# Critical current density from the ac loss peak of a superconducting plate

A type-II superconductor in an alternating magnetic field dissipates energy as vortices move past pinning sites. At a fixed field amplitude too small to penetrate the cold sample fully, the loss passes through a peak as the sample warms to its transition. This tutorial derives the position of that peak from the Bean critical-state model, infers the critical current density $J_c(T)$ from a set of peak temperatures, and carries the errors of the readings through to the result.

## The data and the unknowns

The setting is a V$_3$Ga plate with the ac field parallel to its faces and no dc field. All readings are made up for this exercise and rounded as data are. The results describe this model plate and are not properties of the real compound.

The plate has the thickness $2a$ = 0.200 mm and the transition temperature $T_c$ = 14.50 K. For each of five field amplitudes $H_m$, the loss component $\chi''$ of the susceptibility is recorded against temperature and has its peak at $T_i$.

| Run $i$ | Amplitude $H_{m,i}$ (A/m) | Peak temperature $T_i$ (K) |
|---|---|---|
| 1 | 2000 | 14.09 |
| 2 | 4000 | 13.81 |
| 3 | 8000 | 13.44 |
| 4 | 16000 | 12.82 |
| 5 | 32000 | 11.79 |

The peaks share the height 0.24 ± 0.01. The other errors are independent of each other, have zero mean, and have these standard deviations:

- each peak temperature: $\sigma_T$ = 0.02 K;
- the transition temperature: $\sigma_c$ = 0.03 K;
- the thickness: 0.004 mm, a relative error $\epsilon_a$ of 2.0 %;
- the coil calibration, one factor common to all amplitudes: $\epsilon_H$ = 1 %.

We assume the temperature law

$$J_c(T)=J_{c0}\left(1-\frac{T}{T_c}\right)^n,\qquad n>0. \tag{1}$$

The problem is to find $J_{c0}$ and $n$ with their errors, and then to predict the height of the magnetization loop and the loss per cycle.

## Premises of the critical state

We use SI units and treat two shapes together: an infinite slab of half-width $L=a$ in a parallel field, and an infinitely long cylinder of radius $L=R$ in an axial field. In both, the field at the surface equals the applied field $H_a$. The results hold under four premises.

1. The local field $H$ is an average over many vortices, with $B=\mu_0H$. The lower critical field and the surface barrier are set to zero.
2. Where flux moves, the current density has the magnitude $J_c$ and the direction of the electric field. Elsewhere the field keeps its previous value.
3. $J_c$ is uniform and independent of the field and of its rate of change.
4. Each loop is symmetric about zero field and is traced at a constant, uniform temperature.

Let $u$ be the depth below the surface divided by $L$, so that $u=1$ at the centre. In both shapes Ampère's law gives $|\partial H/\partial u|=J_cL$ wherever the critical current flows. A field entering a flux-free sample therefore reaches the centre at the penetration field

$$H_p=J_cL. \tag{2}$$

The magnetization is the volume average of the local field minus the applied field:

$$M=\int_0^1 H(u)\,g(u)\,du-H_a .$$

The volume weight is $g=1$ for the slab and $g=2(1-u)$ for the cylinder.

## The magnetization loop

On the first rise from zero the profile is $H_v(u;H_a)=\max(H_a-H_pu,\,0)$. With $p=H_a/H_p$, the integral runs to $u=p$ for $p\le1$ and to $u=1$ for larger fields. It gives $M=-H_p\,m(p)$, where

| Shape | $m(p)$ for $p\le1$ | $m(p)$ for $p\ge1$ |
|---|---|---|
| Slab | $p-p^2/2$ | $1/2$ |
| Cylinder | $p-p^2+p^3/3$ | $1/3$ |

Now lower the field from $H_m$. The current reverses in a surface layer, where it changes by $2J_c$. The change of the field is thus a first-rise profile of twice the slope:

$$H(u)=H_v(u;H_m)-2H_v\!\left(u;\frac{H_m-H_a}{2}\right).$$

In the reversed layer this equals $H_a+H_pu$, which has the required surface value and slope. Averaging, with the reduced amplitude $h=H_m/H_p$, gives the descending branch

$$M_\downarrow(H_a)=H_p\left[2m\!\left(\frac{H_m-H_a}{2H_p}\right)-m(h)\right]. \tag{3}$$

By symmetry the ascending branch is $M_\uparrow(H_a)=-M_\downarrow(-H_a)$.

The reversed layer reaches the centre after the field has changed by $2H_p$. For $H_m\ge2H_p$ and $|H_a|\le H_m-2H_p$, both branches are therefore flat, and the loop height $\Delta M=M_\downarrow-M_\uparrow$ equals $2H_p\,m(1)$:

$$\Delta M=J_ca\quad\text{(slab)},\qquad \Delta M=\tfrac23J_cR\quad\text{(cylinder)}. \tag{4}$$

## Loss per cycle

The sample returns to its initial state after a cycle, so the work done on it becomes heat. Per cycle and unit volume this is

$$Q=\mu_0\oint H_a\,dM=2\mu_0\int_{-H_m}^{H_m}M_\downarrow\,dH_a .$$

Insert Eq. (3) and substitute $p=(H_m-H_a)/(2H_p)$:

$$Q=4\mu_0H_p^2\left[2\int_0^h m(p)\,dp-h\,m(h)\right].$$

For the slab the bracket is $h^3/6$ below full penetration and $h/2-1/3$ above it, so

$$Q_{\rm slab}=\begin{cases}\dfrac{2\mu_0H_m^3}{3H_p}, & H_m\le H_p,\\[2ex] 2\mu_0H_pH_m\left(1-\dfrac{2H_p}{3H_m}\right), & H_m\ge H_p.\end{cases} \tag{5}$$

For the cylinder the bracket is $h^3/3-h^4/6$ and $h/3-1/6$ in the same two ranges, so

$$Q_{\rm cyl}=\begin{cases}\dfrac{4\mu_0H_m^3}{3H_p}\left(1-\dfrac{H_m}{2H_p}\right), & H_m\le H_p,\\[2ex] \dfrac43\mu_0H_pH_m\left(1-\dfrac{H_p}{2H_m}\right), & H_m\ge H_p.\end{cases} \tag{6}$$

## The susceptibility peak

For the drive $H_a=H_m\cos\omega t$, write the fundamental of $M$ as $H_m(\chi'\cos\omega t+\chi''\sin\omega t)$. In $Q=-\mu_0\oint M\,dH_a$, every Fourier component except the one in $\sin\omega t$ integrates to zero. Hence $Q=\pi\mu_0H_m^2\chi''$, and Eq. (5) gives

$$\chi''_{\rm slab}=\begin{cases}\dfrac{2h}{3\pi}, & h\le1,\\[2ex] \dfrac{2}{\pi}\left(\dfrac1h-\dfrac{2}{3h^2}\right), & h\ge1.\end{cases} \tag{7}$$

The first branch rises with $h$. The derivative of the second is proportional to $4-3h$, so the maximum lies at $h=4/3$ and has the height $3/(4\pi)$ = 0.239.

For the cylinder, Eq. (6) gives $\chi''=2(2h-h^2)/(3\pi)$ for $h\le1$ and the same expression with $1/h$ in place of $h$ for $h\ge1$. Its maximum lies at $h=1$ and has the height $2/(3\pi)$ = 0.212.

Neither height depends on $J_c$, so the height tests the model without a free parameter. The reading 0.24 agrees with the slab value within one standard deviation and differs from the cylinder value by more than two.

The position of the peak determines $J_c$. Warming lowers $H_p$ and raises $h$ at a fixed amplitude, and the slab passes its peak when

$$J_c(T_i)=J_i=\frac{3H_{m,i}}{4a}. \tag{8}$$

The corresponding relation for a cylinder is $J_i=H_{m,i}/R$. Applying it to the plate with $R=a$ would make every $J_i$ too large by the factor $4/3$.

## Inferring the parameters

Define the distance from the transition, $\theta=T_c-T$, and the variables

$$X_i=\ln\frac{J_i}{J_1},\qquad Y_i=\ln\frac{\theta_i}{1\ \mathrm K}.$$

The $X_i$ are logarithms of amplitude ratios, from which the thickness and the coil factor cancel. The scatter lies in the $Y_i$, so we fit $Y$ against $X$. Equation (1) makes this a straight line of slope $s=1/n$.

All errors are propagated to first order. An error $\delta T_i$ changes $Y_i$ by $-\delta T_i/\theta_i$, so the inverse variances from the peak readings are $w_i=\theta_i^2/\sigma_T^2$. These serve as weights and are held fixed from here on. With

$$W=\sum_iw_i,\qquad \bar X=\frac1W\sum_iw_iX_i,\qquad S=\sum_iw_i(X_i-\bar X)^2,$$

we minimize $C=\sum_iw_i[Y_i-\bar Y-s(X_i-\bar X)]^2$ over $\bar Y$ and $s$. Because $\sum_iw_i(X_i-\bar X)=0$, the two conditions separate:

$$\bar Y=\frac1W\sum_iw_iY_i,\qquad s=\frac1S\sum_iw_i(X_i-\bar X)Y_i. \tag{9}$$

The fitted law is then

$$J_c(T)=J_*\left(\frac{\theta}{\theta_*}\right)^n,\qquad J_*=J_1e^{\bar X},\qquad \theta_*=e^{\bar Y}\times1\ \mathrm K. \tag{10}$$

| Run | $J_i$ (A/cm²) | $\theta_i$ (K) | Share $w_i/W$ | Fitted $\theta_i$ (K) |
|---|---|---|---|---|
| 1 | 1500 | 0.41 | 0.014 | 0.419 |
| 2 | 3000 | 0.69 | 0.040 | 0.667 |
| 3 | 6000 | 1.06 | 0.094 | 1.064 |
| 4 | 12000 | 1.68 | 0.236 | 1.696 |
| 5 | 24000 | 2.71 | 0.615 | 2.703 |

The sums are $W$ = 2.98 × 10⁴ and $S$ = 1.20 × 10⁴, and the slope is $s$ = 0.673. This gives $n$ = 1.49, with $J_*$ = 1.58 × 10⁴ A/cm² at $\theta_*$ = 2.04 K. Setting $\theta=T_c$ in Eq. (10) gives $J_{c0}$ = 2.91 × 10⁵ A/cm².

A linear fit of two parameters to five points, weighted by inverse variances, has an expected minimum $C$ of 3. The value found is 2.3, so the residuals are consistent with the stated scatter.

Inserting the fitted law (10) into Eq. (7), with $h=H_m/(J_ca)$, gives the loss component $\chi''$ of the plate as a function of temperature. The figure shows it for the five fixed amplitudes, from 2000 A/m in run 1 to 32000 A/m in run 5, with the peak readings as points. Every curve reaches the same height 0.239, and a larger amplitude moves the peak to a lower temperature, where $J_c$ is large enough to satisfy Eq. (8).

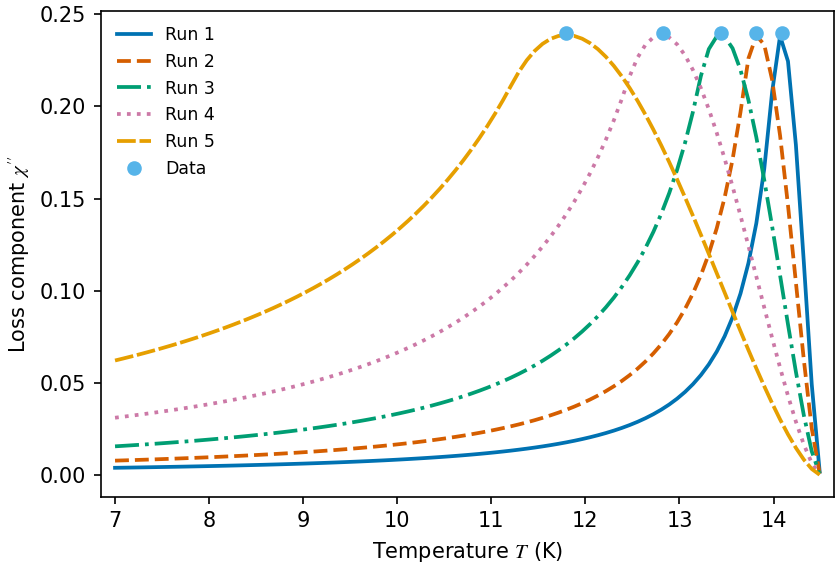

## How the errors carry through

**Peak temperatures.** Equation (9) is linear in the $Y_i$, whose errors from this source are independent with variances $1/w_i$. Summing the squared coefficients times these variances gives

$$\operatorname{var}\bar Y=\frac1W,\qquad \operatorname{var}s=\frac1S .$$

The covariance of $\bar Y$ and $s$ is $\sum_iw_i(X_i-\bar X)/(WS)=0$.

**Transition temperature.** An error $\delta T_c$ moves all points together, by $\delta Y_i=\delta T_c/\theta_i$. These shifts add with their signs, giving $\delta\bar Y=k_0\,\delta T_c$ and $\delta s=k_1\,\delta T_c$, where

$$k_0=\frac1W\sum_i\frac{w_i}{\theta_i},\qquad k_1=\frac1S\sum_i\frac{w_i(X_i-\bar X)}{\theta_i}.$$

Here $k_0$ = 0.549 K⁻¹ and $k_1$ = −0.517 K⁻¹.

**Thickness and coil factor.** By Eq. (8) these multiply all $J_i$ by one factor. They leave $n$ unchanged and give $\delta\ln J_*=\delta H_m/H_m-\delta a/a$.

**Error of the exponent.** Since $\delta n=-n^2\,\delta s$,

$$\sigma_n=n^2\sqrt{\frac1S+k_1^2\sigma_c^2}. \tag{11}$$

The five peak temperatures contribute 0.020 and the transition temperature contributes 0.034. Adding these in quadrature gives $n$ = 1.49 ± 0.04. The single reading of $T_c$ contributes more than the five peak readings together. Because $k_1$ is negative, a $T_c$ read too high makes $n$ too large.

**Error of the current density.** At a specified temperature let $D=\ln(J_c/J_*)=n\ln(\theta/\theta_*)$. Differentiating Eq. (10) gives

$$\delta\ln J_c=\delta\ln J_*+n\left(\frac{\delta T_c}{\theta}-\delta\bar Y-D\,\delta s\right).$$

We collect the terms in $\delta T_c$ before squaring, because they come from one reading:

$$\left(\frac{\sigma_J}{J_c}\right)^2=n^2\left(\frac1W+\frac{D^2}{S}\right)+n^2\left(\frac1\theta-k_0-Dk_1\right)^2\sigma_c^2+\epsilon_a^2+\epsilon_H^2. \tag{12}$$

The table lists the square roots of the first term (peaks), the second term ($T_c$) and the last two together (scale).

| $T$ (K) | $J_c$ (A/cm²) | Peaks (%) | $T_c$ (%) | Scale (%) | Total (%) |
|---|---|---|---|---|---|
| 14.0 | 1950 | 3.0 | 1.7 | 2.2 | 4.1 |
| 12.5 | 1.53 × 10⁴ | 0.9 | 0.3 | 2.2 | 2.4 |
| 0 | 2.91 × 10⁵ | 4.0 | 4.6 | 2.2 | 6.5 |

The first term is smallest at $\theta=\theta_*$, where $D=0$. At 12.5 K, close to that point, the thickness is the largest single source of error. The last row is the parameter $J_{c0}$, for which each of the two temperature contributions exceeds the scale contribution. It lies outside the range of the data, so its value and its error rest on the assumed law (1).

## Predicted loop height and loss

The loop depends on $J_c$ and $a$ through the product $H_p=J_ca$. Equation (8) makes the inferred $J_c$ proportional to $1/a$, so the thickness cancels in this product. The relative error of $H_p$ is thus given by Eq. (12) without $\epsilon_a^2$.

At 12.5 K this gives $H_p$ = 1.53 × 10⁴ A/m with an error of 1.4 %. By Eq. (4), the loop height $\Delta M$ for $H_m\ge2H_p$ has the same value and the same error.

For the loss at a specified true amplitude, differentiating Eq. (5) gives

$$\frac{\partial\ln Q}{\partial\ln H_p}=\begin{cases}-1, & h\le1,\\[1ex] \dfrac{3h-4}{3h-2}, & h\ge1.\end{cases} \tag{13}$$

The relative error of $Q$ is the magnitude of this factor times the relative error of $H_p$. At 12.5 K, for one amplitude on each side of the peak:

| $H_m$ (A/m) | $h$ | $Q$ (J/m³) | Factor in Eq. (13) | Error of $Q$ (%) |
|---|---|---|---|---|
| 5000 | 0.326 | 6.83 | −1 | 1.4 |
| 40000 | 2.61 | 1150 | 0.66 | 0.9 |

The factor in Eq. (13) lies between −1 and 1, so to first order the relative error of the predicted loss does not exceed that of $H_p$. It changes sign at the peak: raising $J_c$ lowers the loss of the plate for $H_m<4H_p/3$ and raises it for $H_m>4H_p/3$.